# From D₂⁺ to D₃⁺ in a deuterium discharge: how the ion ratio responds

## Balance of the two ions

A plasma in pure D₂ fills the gap $L$ between two wide parallel plates. Electron impact makes D₂⁺, and D₃⁺ forms by one reaction,

$$\mathrm{D_2^+ + D_2 \rightarrow D_3^+ + D},$$

with rate coefficient $k$. Both ions are lost at the plates, and D₃⁺ has no other loss. Let $n_2$ and $n_3$ be the bulk densities of D₂⁺ and D₃⁺, $n_g$ the density of D₂, $Q$ the rate of D₂⁺ production per volume, and $w_2$ and $w$ the wall loss frequencies of D₂⁺ and D₃⁺. The balances are

$$\frac{dn_2}{dt}=Q-(kn_g+w_2)\,n_2,\qquad \frac{dn_3}{dt}=kn_g n_2-w\,n_3 .$$

In the steady state the second balance gives

$$r\equiv\frac{n_3}{n_2}=\frac{k n_g}{w}.$$

The frequency in this ratio is that of D₃⁺. The wall loss of D₂⁺ lowers both densities by the same factor and leaves $r$ unchanged. The two ions are equally abundant when $n_g=w/k$. If $w$ itself depends on $n_g$, this condition is an equation to be solved for $n_g$.

The question is how $r$ responds when one condition of the discharge is changed and the others are held. For this, $k$ and $w$ have to be expressed through the conditions.

## The rate coefficient

The model takes every capture of a D₂ molecule by the ion's polarisation attraction as a reaction. With the polarisability volume $\alpha_V$ and the ion charge $q$ (the elementary charge), the potential energy at distance $x$ is

$$V(x)=-\frac{C}{x^4},\qquad C=\frac{\alpha_V q^2}{8\pi\varepsilon_0}.$$

At collision energy $E$ and impact parameter $b$, the radial motion takes place in the effective potential $Eb^2/x^2-C/x^4$. Its maximum lies at $x^2=2C/(Eb^2)$ and has the height $E^2b^4/(4C)$. Capture requires this height to be below $E$, so that $b^4<4C/E$. The capture cross section is therefore $\pi\sqrt{4C/E}$. With $E=\mu v^2/2$, where $\mu$ is the reduced mass and $v$ the relative speed, the rate coefficient is

$$k=v\,\pi\sqrt{\frac{4C}{E}}=2\pi\sqrt{\frac{2C}{\mu}}=q\sqrt{\frac{\pi\alpha_V}{\varepsilon_0\mu}} .$$

The speed has cancelled, so $k$ does not depend on the gas temperature. Let $m$ be the mass of one deuterium atom, and take the ion masses as $2m$ and $3m$. For D₂⁺ and D₂ the reduced mass is then $\mu=(2m)(2m)/(4m)=m$.

## The wall loss frequency

D₃⁺ is assumed to enter the sheath at its own Bohm speed,

$$u=\sqrt{\frac{T_e}{3m}},$$

where $T_e$ is the electron temperature in energy units. The bulk density is taken as uniform and as falling to $h n_3$ at each sheath edge. The two plates then remove $2hun_3$ ions per unit area and time from a column that holds $Ln_3$ ions per unit area:

$$w=\frac{2hu}{L}.$$

For the edge factor the model assumes

$$h=\frac{h_0}{\sqrt{3+s}},\qquad s=\frac{L}{2\lambda}=\frac{\sigma n_gL}{2},$$

where $\lambda=1/(n_g\sigma)$ is the mean free path of the ion and $\sigma$ a constant collision cross section. More collisions make the edge density smaller, so the ions stay longer.

## The ratio in one variable

Insert $w$ into $r=kn_g/w$ and replace $n_gL$ by $2s/\sigma$:

$$r=\frac{\kappa}{h_0\sigma}\,s\sqrt{3+s},\qquad \kappa=\frac{k}{u}=q\sqrt{\frac{3\pi\alpha_V}{\varepsilon_0T_e}} .$$

The factor $\kappa$ has the dimension of an area and contains the electron temperature but no mass. Gas density and gap enter through their product $n_gL$ alone.

The local response to this product is the exponent

$$\beta=\frac{d\ln r}{d\ln(n_gL)}=1+\frac{s}{2(3+s)} .$$

It rises with $s$, from 1 at $s=0$ towards $3/2$ at large $s$. The 1 counts the faster formation of D₃⁺ (or the longer way to the plates), and the second term counts the lower edge density.

If $n_gL$ changes by a factor $f$, then $r$ changes by

$$G(f)=f\sqrt{\frac{3+fs}{3+s}} .$$

Since $\ln G$ is the integral of $\beta$ over $\ln(n_gL)$, the rise of $\beta$ with $s$ brackets $G$ before it is calculated. Let $\beta_0$ be the exponent at the starting point. Then

- for an increase, $f>1$: $\;f^{\beta_0}<G<f^{3/2}$;
- for a decrease, $f<1$: $\;f^{\beta_0}<G<f$.

## The reference discharge

The D₂ pressure is 1 Pa. The remaining parameters are assumed: gas temperature 400 K, gap 5 cm, electron temperature 3 eV, polarisability volume 0.8 Å³, collision cross section 50 Å² and $h_0=$ 0.86. The mass of the deuterium atom is 2.014 amu. All results below belong to this model discharge.

With the ideal-gas density $n_g=p/(k_BT)$, where $p$ is the pressure and $T$ the gas temperature, the steps are:

| Quantity | Value |
|---|---|
| $n_g$ | 1.81 × 10²⁰ m⁻³ |
| $k$ | 1.48 × 10⁻⁹ cm³/s |
| $u$ | 6920 m/s |
| $s$ | 2.26 |
| $h$ | 0.375 |
| $kn_g$ | 2.67 × 10⁵ s⁻¹ |
| $w$ | 1.04 × 10⁵ s⁻¹ |
| $r$ | 2.58 |
| $\beta_0$ | 1.22 |

D₃⁺ is the more abundant of the two ions. Its share of their sum, $r/(1+r)$, is 0.720.

## Change 1: the pressure is doubled

**Question.** The pressure rises to 2 Pa at fixed gas temperature, gap and electron temperature. What happens to $r$?

**Reasoning.** Each D₂⁺ meets twice as many molecules, which by itself doubles $r$. Each D₃⁺ also collides more often on its way out, so $w$ falls. Both effects raise $r$, and the factor must exceed 2. The bracket for $f=2$ puts it between $2^{\beta_0}=$ 2.32 and $2^{3/2}=$ 2.83.

**Calculation.** The formula gives

$$G(2)=2\sqrt{\frac{3+2s}{3+s}},$$

which is 2.39. The ratio rises from 2.58 to 6.16.

The share of D₃⁺ rises from 0.720 to 0.860. It changes by a smaller factor than $r$, because $r/(1+r)$ cannot exceed 1.

## Change 2: the gap is halved

**Question.** The plates are moved together to a gap of 2.5 cm at the reference pressure. Does D₃⁺ keep its lead?

**Reasoning.** The formation frequency $kn_g$ stays as it was. The ions reach a plate sooner, and they make fewer collisions on the way, so $w$ rises by more than a factor of 2. Hence $r$ falls to less than half. Since $r$ depends on $n_gL$, the effect equals that of halving the pressure at the old gap. The bracket for $f=1/2$ runs from 0.431 to $1/2$. Even its lower end leaves $r$ at 1.11, which is above 1, so D₃⁺ keeps its lead.

**Calculation.** The factor is $G(1/2)=$ 0.443, and the new ratio is 1.14.

## Change 3: the gas is heated

**Question.** The gas temperature rises to 600 K. Does it matter whether a pressure controller holds $p$ or a closed chamber holds $n_g$?

**Reasoning.** The capture coefficient does not depend on temperature, and $\sigma$ is constant in the model. Heating can therefore act through the density alone. In the closed chamber $n_g$ is fixed and $r$ does not change, although the pressure rises. At controlled pressure the gas thins in proportion to $1/T$, so $f=2/3$ and $r$ falls. The bracket runs from 0.611 to 0.667.

**Calculation.** At controlled pressure the factor is $G(2/3)=$ 0.617, and the ratio falls to 1.59. In the closed chamber it stays at 2.58. A pressure reading therefore does not fix the ion ratio unless the gas temperature is also known.

## Change 4: the electrons are hotter

**Question.** The electron temperature is doubled to 6 eV, with gas density and gap held. How do the ratio and the crossover pressure move?

**Reasoning.** The electron temperature sets the speed at which D₃⁺ leaves and does not enter $k$. Since $u\propto T_e^{1/2}$, the loss frequency rises by $\sqrt2$ and $r$ falls by the same factor.

To restore $r=1$ at the crossover, the gas density must make up for the factor $\sqrt2$. There $r$ grows with density with an exponent between 1 and $3/2$. The crossover pressure therefore rises by a factor between $2^{1/3}=$ 1.26 and $2^{1/2}=$ 1.41.

**Calculation.** The ratio at the reference pressure becomes 1.82. Setting $r=1$ in the one-variable form gives

$$s^2(3+s)=\left(\frac{h_0\sigma}{\kappa}\right)^2 .$$

The left side grows steadily from zero for $s>0$, so there is one positive root $s_*$. The crossover pressure follows as

$$p_*=\frac{2s_*k_BT}{\sigma L}.$$

It is 0.445 Pa at 3 eV and 0.603 Pa at 6 eV, a rise by the factor 1.36.

## Change 5: the pressure is lowered towards the crossover

**Question.** The pressure is lowered to 0.42 Pa at the reference values of all other parameters. Which ion is more abundant?

**Reasoning.** Suppose first that $w$ keeps its reference value. Then $r$ is proportional to pressure and becomes 1.08, so D₃⁺ would still lead. But $w$ rises when the pressure falls, because fewer collisions hold the ions back. The true ratio must be smaller. The bracket for $r$ runs from 0.898 to 1.08 and contains 1. It settles the direction of the change but not the order of the ions, so the calculation has to decide.

**Calculation.** The full formula gives $r=$ 0.937. D₂⁺ now leads, contrary to the estimate with constant $w$.

The same error appears in the crossover pressure. Inserting the reference value of $w$ into $n_g=w/k$ gives 0.388 Pa. Solving the equation with $w$ evaluated at the crossover itself gives 0.445 Pa. The chosen pressure lies between these two values.

At which pressures does the estimate with constant $w$ name the wrong ion as the more abundant one? The plot shows $r$ against pressure from the full formula and from this estimate, with the gas at 400 K, the gap at 5 cm, the electron temperature at 3 eV and all other parameters at their reference values. The two curves meet at the reference pressure, but they cross $r=1$ at different pressures, and between these crossings the estimate still puts D₃⁺ ahead while the full formula puts D₂⁺ ahead.

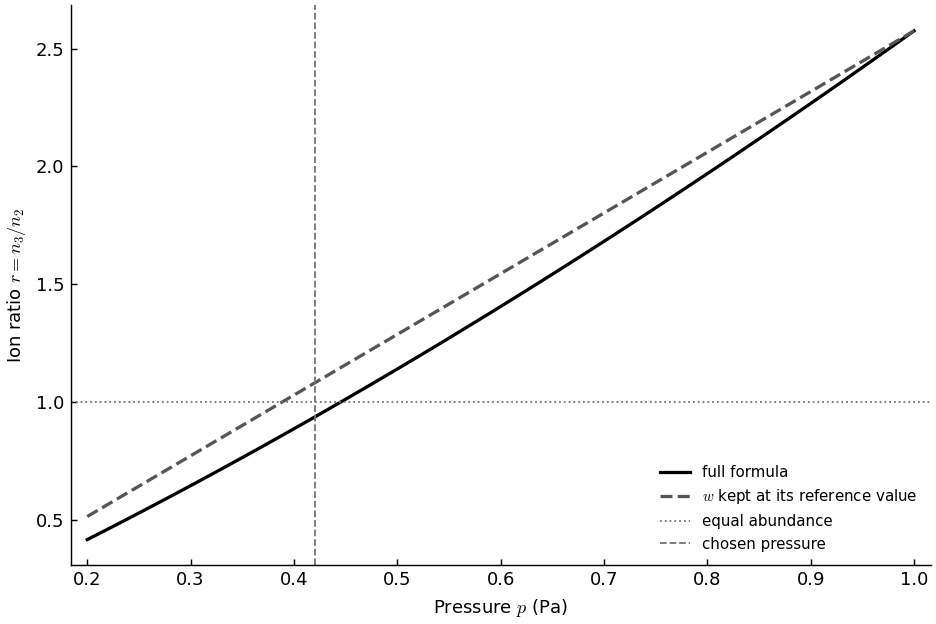

## Change 6: deuterium is replaced by hydrogen

**Question.** D₂ is replaced by H₂ at the same gas density, gap and electron temperature, with the same assumed $\alpha_V$, $\sigma$ and $h_0$. The atomic mass falls to 1.008 amu. Does the lighter gas favour the triatomic ion?

**Reasoning.** Two effects compete. The lighter pair reacts faster, since $k\propto m^{-1/2}$. The lighter product ion also leaves faster, since $u\propto m^{-1/2}$. The ratio contains $k/u$, from which the mass cancels. The predicted change is zero, and the crossover pressure is also the same.

**Calculation.** The rate coefficient rises from 1.48 × 10⁻⁹ to 2.09 × 10⁻⁹ cm³/s, and the Bohm speed from 6920 to 9780 m/s. Both rise by the factor 1.41, and $r$ remains 2.58.

The cancellation requires both quantities to be converted. If the hydrogen coefficient is combined with the deuterium ion speed, $r$ comes out too large by the factor 1.41. If the deuterium coefficient is combined with the hydrogen ion speed, it comes out too small by the same factor.

## Change 7: the ionisation rate is doubled

**Question.** The production rate $Q$ of D₂⁺ is doubled, while $n_g$, $L$, $T$ and $T_e$ are held. Does the larger supply of D₂⁺ shift the balance towards that ion?

**Reasoning.** Each new D₂⁺ has the same chance of becoming D₃⁺ before it reaches a plate. Both densities follow the supply in proportion, so their ratio does not move.

**Calculation.** The steady state of the two balances is

$$n_2=\frac{Q}{kn_g+w_2},\qquad n_3=\frac{kn_g}{w}\,\frac{Q}{kn_g+w_2}.$$

Doubling $Q$ doubles both densities, and $r$ stays at 2.58. This result rests on the premise that D₃⁺ is lost at the walls and not by recombination with electrons in the volume.

## Change 8: pressure and electron temperature move together

**Question.** The pressure is doubled to 2 Pa, and the electron temperature falls at the same time to 2.5 eV. Do the two effects help or oppose each other?

**Reasoning.** The higher pressure raises $r$, as in change 1. Cooler electrons give slower ions at the sheath edge, which also raises $r$. In the one-variable form $T_e$ enters through $\kappa$ and the pressure through $s$, so the two factors multiply.

**Calculation.** The pressure contributes 2.39 and the electron temperature contributes $\sqrt{T_e/T_e'}=$ 1.10, where $T_e'$ is the new value. Their product is 2.62, and the ratio becomes 6.75.

## The responses side by side

| Change from the reference discharge | Factor in $r$ | New $r$ | Share of D₃⁺ (H₃⁺ for hydrogen) |
|---|---|---|---|
| Pressure doubled | 2.39 | 6.16 | 0.860 |
| Gap halved | 0.443 | 1.14 | 0.533 |
| Gas heated to 600 K, pressure held | 0.617 | 1.59 | 0.614 |
| Gas heated to 600 K, density held | 1 | 2.58 | 0.720 |
| Electron temperature doubled | 0.707 | 1.82 | 0.646 |
| Pressure lowered to 0.42 Pa | 0.364 | 0.937 | 0.484 |
| Hydrogen for deuterium | 1 | 2.58 | 0.720 |
| Ionisation rate doubled | 1 | 2.58 | 0.720 |
| Pressure doubled, electrons at 2.5 eV | 2.62 | 6.75 | 0.871 |

The ratio follows $n_gL$ with an exponent between 1 and $3/2$, and $T_e$ with the exponent $-1/2$.